Dear colleague,

A DRAM module held at temperature $T$ without power or refresh for a time $t$ returns the expected fraction of wrong bits
\begin{equation}
f(t,T)=\frac12\,\Phi(z),\qquad
z=\frac{1}{s}\left[\ln\frac{t}{t_1}-M-\frac{E}{k_B}\left(\frac1T-\frac1{T_0}\right)\right],
\label{result}
\end{equation}
where $t_1=1$ s makes the argument of the logarithm a pure number, $M$ and $s$ describe the retention times at a reference temperature $T_0$, $E$ is the activation energy of the leakage, and
\begin{equation}
\Phi(z)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{z}e^{-y^2/2}\,dy
=\frac12\,\mathrm{erfc}\!\left(-\frac{z}{\sqrt2}\right)
\label{phi}
\end{equation}
is the standard normal distribution function. The derivation rests on five premises.

\paragraph{Premises.}
\begin{enumerate}
\item Each cell $i$ stores one bit as a charged or a discharged level. Which logic value belongs to the charged level is fixed for each cell and may differ between cells. Let $u_i\ge 0$ be the magnitude of the storage-node voltage measured from the discharged level. The cell reads as charged if $u_i>u_{c,i}$ and as discharged otherwise, and the readout adds no errors of its own.
\item At the start of the unrefreshed time, $t=0$, every charged cell has its full level $u_{w,i}>u_{c,i}$. Both levels are independent of temperature. Without power, $u_i$ never rises, and between the two levels it obeys
\begin{equation}
\frac{du_i}{dt}=-A_i\,e^{-E/k_BT}\,g_i(u_i),
\label{leak}
\end{equation}
with a constant $A_i>0$ and a continuous function $g_i>0$ on $[u_{c,i},u_{w,i}]$, neither of which depends on temperature. The energy $E>0$ is common to all cells. A discharged cell stays discharged.
\item The module is already at $T$ when $t=0$, and it stays there until it is read at time $t$.
\item The retention time $\tau_i(T)$ is the time a charged cell takes to fall from $u_{w,i}$ to $u_{c,i}$. Over the population of cells, $X=\ln[\tau(T_0)/t_1]$ is normally distributed with mean $M$ and standard deviation $s>0$. The median retention time at $T_0$ is therefore $t_1e^{M}$.
\item The stored bits are independent and take the values 0 and 1 with probability $1/2$ each. They are also independent of the retention times.
\end{enumerate}

\paragraph{From leakage to retention time.}
At constant $T$ the variables in (\ref{leak}) separate. Integration from the written level down to the read threshold gives
\begin{equation}
G_i\equiv\int_{u_{c,i}}^{u_{w,i}}\frac{du}{g_i(u)}
=A_i\,e^{-E/k_BT}\,\tau_i(T).
\label{separate}
\end{equation}
The integral $G_i$ is finite and positive because $g_i$ is continuous and positive on a closed interval. It contains no temperature. Solving for the retention time,
\begin{equation}
\tau_i(T)=\frac{G_i}{A_i}\,e^{E/k_BT}.
\label{tau}
\end{equation}
Dividing (\ref{tau}) by the same expression at $T_0$ removes $G_i/A_i$, and with it everything that distinguishes one cell from another:
\begin{equation}
\frac{\tau_i(T)}{\tau_i(T_0)}=e^{a},\qquad
a=\frac{E}{k_B}\left(\frac1T-\frac1{T_0}\right).
\label{scale}
\end{equation}
For $T<T_0$ the exponent $a$ is positive, so cooling lengthens every retention time by the same factor.

\paragraph{From retention time to lost charge.}
A charged cell has lost its level by time $t$ if $\tau_i(T)\le t$. By (\ref{scale}) this condition is equivalent to
\begin{equation}
\ln\frac{\tau_i(T_0)}{t_1}\le \ln\frac{t}{t_1}-a .
\label{condition}
\end{equation}
The left side is the normal variable $X$ of the fourth premise. The probability of the condition is therefore
\begin{equation}
P[\tau(T)\le t]
=\int_{-\infty}^{\ln(t/t_1)-a}
\frac{e^{-(x-M)^2/2s^2}}{s\sqrt{2\pi}}\,dx .
\label{integral}
\end{equation}
The substitution $y=(x-M)/s$, with $dx=s\,dy$, turns the integrand into that of (\ref{phi}) and the upper limit into
\begin{equation}
z=\frac{\ln(t/t_1)-a-M}{s}.
\label{z}
\end{equation}
Hence $P[\tau(T)\le t]=\Phi(z)$. The retention times at $T$ are again lognormal, with the same $s$ and with $M$ replaced by $M+a$.

\paragraph{From lost charge to wrong bits.}
A bit is wrong if its cell was written charged and has since lost its level. A cell written discharged still reads correctly. Whichever logic value the charged level represents in a given cell, a fair random bit selects that level with probability $1/2$. Since data and retention times are independent, the two probabilities multiply:
\begin{equation}
f=P[\mathrm{charged}]\;P[\tau(T)\le t]=\frac12\,\Phi(z).
\label{product}
\end{equation}
Together with (\ref{z}) and the definition of $a$, this is (\ref{result}).

As $t\to\infty$ at fixed $T$, $z\to\infty$ and $f\to 1/2$. Every cell then reads as discharged, and this reading agrees with a fair random bit half of the time. As $t\to0$, $z\to-\infty$ and $f\to0$.

\paragraph{What your measurements determine.}
Since $\Phi$ is strictly increasing, it has an inverse, and (\ref{result}) can be written for $0<f<1/2$ as
\begin{equation}
\Phi^{-1}(2f)=\frac{1}{s}\left[\ln\frac{t}{t_1}-M-a\right].
\label{probit}
\end{equation}
At fixed temperature, a plot of $\Phi^{-1}(2f)$ against $\ln(t/t_1)$ is a straight line of slope $1/s$. It crosses zero at the median retention time, where $f=1/4$.

Suppose the same error fraction is reached after $t_a$ at $T_a$ and after $t_b$ at $T_b\ne T_a$. The two values of $z$ are then equal, $M$, $s$ and $T_0$ cancel, and
\begin{equation}
E=k_B\,\frac{\ln(t_a/t_b)}{1/T_a-1/T_b}.
\label{energy}
\end{equation}

If the module warms before it is read, the third premise must be replaced by a known temperature history $T(t')$, the same for all cells. Integration of (\ref{leak}) then shows that a charged cell is lost when
\begin{equation}
A_i\int_0^t e^{-E/k_BT(t')}\,dt'\ge G_i .
\label{history}
\end{equation}
Division by $A_ie^{-E/k_BT_0}$ changes the right side into $\tau_i(T_0)$ and the left side into an equivalent time at the reference temperature,
\begin{equation}
\theta=\int_0^t
\exp\!\left[-\frac{E}{k_B}\left(\frac1{T(t')}-\frac1{T_0}\right)\right]dt'.
\label{theta}
\end{equation}
The error fraction becomes $f=\frac12\Phi\big([\ln(\theta/t_1)-M]/s\big)$. For constant $T$ one has $\theta=te^{-a}$, and (\ref{result}) returns.

\paragraph{Scatter between runs.}
Let the retention times of different cells also be independent of one another, and let each run use a fresh sample of cells and data. Each of $N$ cells is then wrong independently with probability $f$. The number $n$ of wrong bits is binomial, with
\begin{equation}
\langle n\rangle=Nf,\qquad
\sigma_n=\sqrt{Nf(1-f)} .
\label{binomial}
\end{equation}

\paragraph{Numerical illustration.}
Consider a model module at $T=223$ K, left unpowered for $t=60$ s. I assume a reference temperature $T_0=300$ K, a median retention time of 10 s at $T_0$, a log-deviation $s=1.5$ and an activation energy $E=0.5$ eV. These assumed parameters make the numbers below properties of the model.

The median gives $M=\ln(10)=2.30$. From (\ref{scale}), $a=6.68$, so cooling multiplies each retention time by 795 and raises the median to 7.95 ks. Equation (\ref{z}) then gives
\begin{equation}
z=\frac{\ln(60)-2.30-6.68}{1.5}=-3.26.
\label{number}
\end{equation}
The expected error fraction is $f=\frac12\Phi(z)$, or 0.0281 percent. In a block of 1000000 cells this means 281 wrong bits on average, with a standard deviation of 16.8 from (\ref{binomial}). The same model module kept at $T_0$ for the same time has $a=0$ and an expected error fraction of 44.2 percent.

Cooling moves the whole error curve to longer times without changing its shape on a logarithmic time axis. The curves show $f$ against the unpowered time $t$ at three temperatures, with $T_0=300$ K, a median retention time of 10 s at $T_0$, $s=1.5$ and $E=0.5$ eV held fixed. At the marked time of 60 s, the curve for 300 K is already near its upper limit, while the one for 223 K has barely left zero.

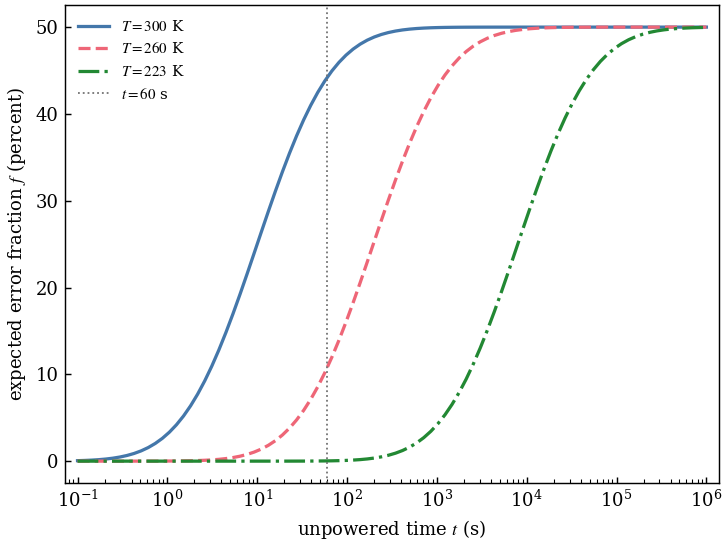

